SUM RULE FOR THE STEPWISE BOND ENTHALPIES OF A FLUORINE CARRIER

The annotated lines

(a) D₁ + D₂ + … + Dₙ = ΔfH(A,g) + n ΔfH(F,g) − ΔfH(AFₙ,g)

(b) The mean bond enthalpy M = (D₁ + … + Dₙ)/n fixes the sum of the steps and leaves their division open. For n ≥ 2 the first bond can be stronger or weaker than the mean.

Note 1, on "stepwise": which bond is which

The carrier AFₙ loses its fluorine atoms one at a time. Step k, with k = 1, 2, …, n, is

AFₙ₋ₖ₊₁ → AFₙ₋ₖ + F.

Its molar enthalpy change is Dₖ. The symbol AF₀ means the free atom A. "First bond" therefore means the first one broken, in the intact molecule. For NF₃ the three steps are

D₁: NF₃ → NF₂ + F
D₂: NF₂ → NF + F
D₃: NF → N + F

Numbering the steps from the other end leaves the sum in (a) as it is, because addition does not depend on order. It does change the meaning of D₁ in (b), so the convention has to be stated.

Note 2, on "enthalpy": the premises

Four premises carry the derivation.

P1. Every species in the steps is an ideal gas at one common temperature T and at the standard pressure.
P2. Enthalpy is a function of state.
P3. The species AFₘ produced in one step is the same species, in the same state, that the next step consumes. "State" includes the distribution over internal levels, here the thermal one at T.
P4. All enthalpies are counted from one common choice of zero for each element.

Let H(X) be the molar enthalpy of X under these premises. Products minus reactant gives

Dₖ = H(AFₙ₋ₖ) + H(F) − H(AFₙ₋ₖ₊₁).   (1)

The zeros in P4 do not affect Dₖ. Raise the zero-dependent part by a for each mole of A atoms and by b for each mole of F atoms. The right side of (1) then changes by

[a + (n − k)b] + b − [a + (n − k + 1)b] = 0.

Each step conserves atoms, and that is why the change vanishes.

Note 3, on "ΔfH": from enthalpies to formation enthalpies

A formation enthalpy compares a species with its elements in their reference forms at the same T. Let hA be the enthalpy of the reference form of A per mole of A atoms; for nitrogen this is ½H(N₂,g). The reference form of fluorine is F₂ gas. Then

gₘ ≡ ΔfH(AFₘ,g) = H(AFₘ) − hA − (m/2)H(F₂),
φ ≡ ΔfH(F,g) = H(F) − ½H(F₂).

Solve these for H(AFₘ) and H(F) and put them into (1). The term hA enters once with each sign and cancels. The coefficient of H(F₂) is

(n − k)/2 + 1/2 − (n − k + 1)/2 = 0.

What remains is

Dₖ = gₙ₋ₖ + φ − gₙ₋ₖ₊₁.   (2)

Note 4, on "n ΔfH(F,g)": why the fluorine term is there

The products are fluorine atoms, whereas the reference form is the molecule F₂. The reaction F₂ → 2F has the enthalpy change 2φ, so φ is half the bond enthalpy of F₂. Setting φ to zero would describe a different reaction,

AFₙ₋ₖ₊₁ → AFₙ₋ₖ + ½F₂,

whose enthalpy change is Dₖ − φ. Over n steps the total would differ from the sum in (a) by nφ.

Note 5, on the equals sign in (a): the telescoping sum

Add (2) over all steps:

D₁ + … + Dₙ = nφ + (gₙ₋₁ + gₙ₋₂ + … + g₀) − (gₙ + gₙ₋₁ + … + g₁).

Each of gₙ₋₁, …, g₁ stands once in the first bracket and once in the second. They cancel in pairs and leave g₀ from the first bracket and gₙ from the second:

S ≡ D₁ + … + Dₙ = g₀ + nφ − gₙ.   (3)

Since g₀ = ΔfH(A,g), this is line (a). For n = 3 the cancellation can be read off in one line:

(g₂ + φ − g₃) + (g₁ + φ − g₂) + (g₀ + φ − g₁) = g₀ + 3φ − g₃.

Stopping after j steps gives the partial sum in the same way:

Sⱼ ≡ D₁ + … + Dⱼ = gₙ₋ⱼ + jφ − gₙ.   (4)

Note 6, on the missing intermediates: what the sum cannot check

Suppose the value used for one intermediate gₘ, with 1 ≤ m ≤ n − 1, is too high by ε. The step that forms AFₘ then comes out too high by ε, and the step that consumes it comes out too low by ε. The sum does not move. Agreement with (a) is therefore no test of the intermediate values.

An error ε in φ acts differently. It shifts every Dₖ by ε, the sum by nε and the mean by ε.

Note 7, on P3: an excited intermediate

Let step k deliver AFₙ₋ₖ in an excited state that lies e above the thermal species in molar enthalpy, with 1 ≤ k ≤ n − 1. That step then costs Dₖ + e. If the next step is still tabulated for the thermal species, the added total is S + e, and (a) appears to fail. If the next step starts from the excited species, it costs Dₖ₊₁ − e, and the total is S again. The cancellation in Note 5 needs the same state on both sides of each intermediate.

Note 8, on "stepwise" once more: another route gives the same total

For n ≥ 2, let the carrier first split off a fluorine molecule:

AFₙ → AFₙ₋₂ + F₂, with enthalpy change gₙ₋₂ − gₙ,

because the formation enthalpy of F₂ is zero by convention. Breaking F₂ adds 2φ. The two together cost gₙ₋₂ + 2φ − gₙ, which by (4) equals D₁ + D₂. The species AFₙ₋₁ does not occur on this route, so the route yields the sum of the two bond enthalpies without yielding either of them.

Note 9, on "mean": equal bonds do not mean equal steps

Divide (3) by n:

M = (g₀ + nφ − gₙ)/n.   (5)

Suppose the n fluorine positions in AFₙ are equivalent by symmetry. Then removing any one of them first costs the same D₁. This statement compares n choices within the same reactant. The second step has a different reactant, AFₙ₋₁, and a different product, AFₙ₋₂. Symmetry of the intact molecule gives no equation between D₁ and D₂, and so none between D₁ and M.

Note 10, on "leaves their division open": the proof

Hold g₀, gₙ and φ fixed, so that S is fixed. Choose any n numbers D₁, …, Dₙ whose sum is S. Define the intermediates by solving (4):

gₙ₋ⱼ = gₙ − jφ + D₁ + … + Dⱼ, for j = 1, …, n − 1.   (6)

Subtracting the equation for j − 1 from that for j returns (2), so these intermediates reproduce the chosen steps. For j = n the same formula gives gₙ − nφ + S = g₀, which agrees with the fixed end point. Every division of S thus belongs to one set of intermediates, and every set of intermediates gives one division. The end points impose the sum and no further condition on the steps.

Now add the premise that every step is endothermic, Dₖ > 0. For n ≥ 2 this gives

0 < D₁ < nM.   (7)

Each value in this interval is allowed by the sum rule: give every remaining step the positive value (nM − D₁)/(n − 1). The interval contains values below M, M itself and values above M, which proves line (b). For n = 1 there is one step, and D₁ = M.

The remaining n − 1 steps have the average

(nM − D₁)/(n − 1) = M − (D₁ − M)/(n − 1).   (8)

A first bond weaker than the mean is paid for by later bonds that are stronger on average, and the reverse. For NF₃ the average of the last two steps is displaced from M by half the displacement of D₁, in the opposite direction.

Note 11, on "stronger or weaker": the deciding quantity

Subtract (5) from (2) with k = 1:

D₁ − M = gₙ₋₁ + φ − gₙ − g₀/n − φ + gₙ/n
= gₙ₋₁ − [(n − 1)gₙ + g₀]/n.   (9)

The fluorine term φ has cancelled. The first bond is stronger than the mean when gₙ₋₁ lies above the weighted average in the bracket term, and weaker when it lies below. For NF₃ the dividing value is

g* = (2g₃ + g₀)/3,   (10)

and the comparison is between the formation enthalpy of NF₂ and g*. On a plot of gₘ against m, g* is the height at m = 2 of the straight line that joins the points for N and NF₃.

Note 12, on "energy" and "enthalpy"

Let Eₖ be the change of internal energy in step k. For an ideal gas H = U + RT per mole. Each step turns one mole of gas into two, so

Dₖ = Eₖ + RT, and E₁ + … + Eₙ = S − nRT.   (11)

The mean energy is M − RT. The difference between first bond and mean is the same for energies as for enthalpies, since RT drops out.

Note 13, on the temperature

Let C(X) be the molar heat capacity of X at constant pressure. Differentiating (1) and adding the steps gives

dS/dT = C(A) + nC(F) − C(AFₙ).   (12)

The heat capacities of the intermediates cancel as their enthalpies did. The sum rule holds at each T for which P1 to P4 hold, with all entries taken at that T. If an intermediate is entered at T′ in one step and at T in the next, the remainder gₘ(T′) − gₘ(T) stays in the total.

Note 14, on using the mean for a partly broken-down gas

Let yⱼ be the fraction of the carrier fed in that has lost exactly j fluorine atoms, and let the products remain as atoms and fragments at the temperature T. A molecule that has lost j atoms has taken up D₁ + … + Dⱼ. Per mole of feed the enthalpy increase is

q = y₁D₁ + y₂(D₁ + D₂) + … + yₙ(D₁ + … + Dₙ).

Collect the terms by step. Dₖ is contributed by every molecule that has lost at least k atoms. With Pₖ = yₖ + yₖ₊₁ + … + yₙ,

q = P₁D₁ + P₂D₂ + … + PₙDₙ.   (13)

The number of fluorine atoms released per feed molecule is ν = P₁ + … + Pₙ. Replacing each step by the mean gives the estimate νM. When breakdown is complete, every Pₖ is 1 and both expressions equal S. When breakdown is partial, they can differ:

q − νM = P₁(D₁ − M) + … + Pₙ(Dₙ − M).   (14)

If the steps rise in order, D₁ ≤ D₂ ≤ … ≤ Dₙ, the sign follows. The first j steps are then the j smallest, so their average does not exceed M, and Sⱼ ≤ jM for each j. Multiplying by yⱼ and adding over j gives q ≤ νM.

Note 15, numbers for NF₃ → NF₂ → NF → N

Take a model carrier with the stoichiometry of NF₃ at 298.15 K. Its formation enthalpies are assumed round numbers, and the results are those of the model:

g₃ (NF₃) = −130 kJ/mol
g₂ (NF₂) = 35 kJ/mol
g₁ (NF) = 230 kJ/mol
g₀ (N) = 470 kJ/mol
φ (F) = 80 kJ/mol

Equation (2) gives the steps:

D₁ = g₂ + φ − g₃ = 245 kJ/mol
D₂ = g₁ + φ − g₂ = 275 kJ/mol
D₃ = g₀ + φ − g₁ = 320 kJ/mol

Their sum is 840 kJ/mol. The end points alone give g₀ + 3φ − g₃ = 840 kJ/mol, the same value. The mean is M = 280 kJ/mol, and the mean bond energy from (11) is 277.5 kJ/mol.

The first bond is weaker than the mean: D₁ − M = −35 kJ/mol. Equation (10) gives the same verdict, since g* = 70 kJ/mol lies above the assumed g₂.

Now keep the end points and φ, and change the assumed intermediates to g₂ = 100 kJ/mol and g₁ = 260 kJ/mol. The steps become

D₁ = 310 kJ/mol
D₂ = 240 kJ/mol
D₃ = 290 kJ/mol

The sum is again 840 kJ/mol and the mean is unchanged, yet the first bond is now stronger than the mean.

The two sets of intermediates are compared with the straight line through the points for N and NF₃ in a plot of gₘ against m, with g₀ = 470 kJ/mol and g₃ = −130 kJ/mol held fixed. At m = 2, where the height of the line is g*, the point of the first set lies below the line and that of the second set above it. This is the change from a first bond weaker than the mean to one stronger than the mean.

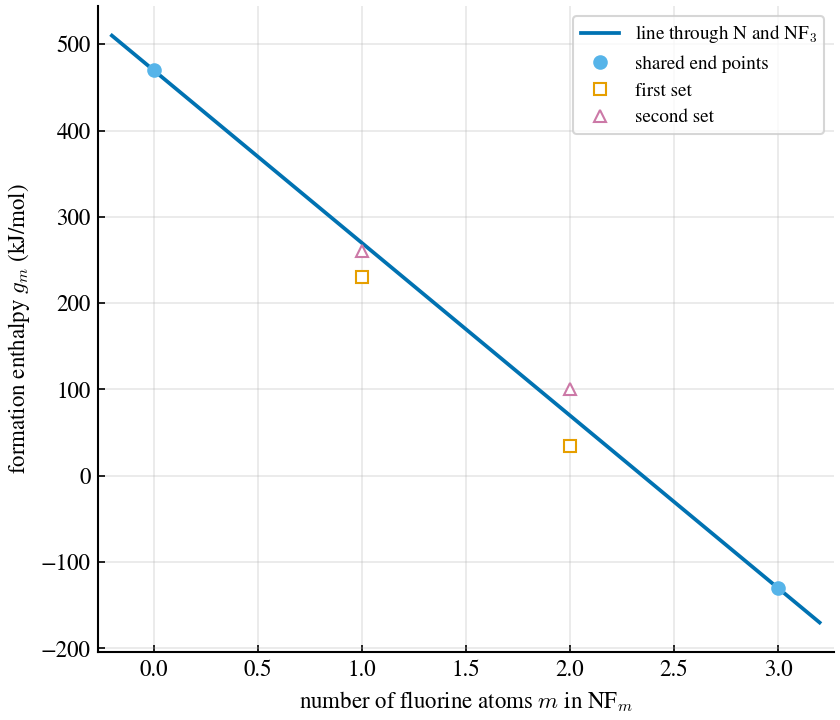

For the partial breakdown of Note 14, assume y₁ = 0.3, y₂ = 0.3 and y₃ = 0.2, with the rest of the feed intact. Then ν = 1.50, and the mean-bond estimate is νM = 420 kJ per mole of feed. The first set of intermediates gives q = 398 kJ per mole, below the estimate. The second gives q = 426 kJ per mole, above it. The two model carriers share one mean bond enthalpy and need different enthalpies for the same release of fluorine.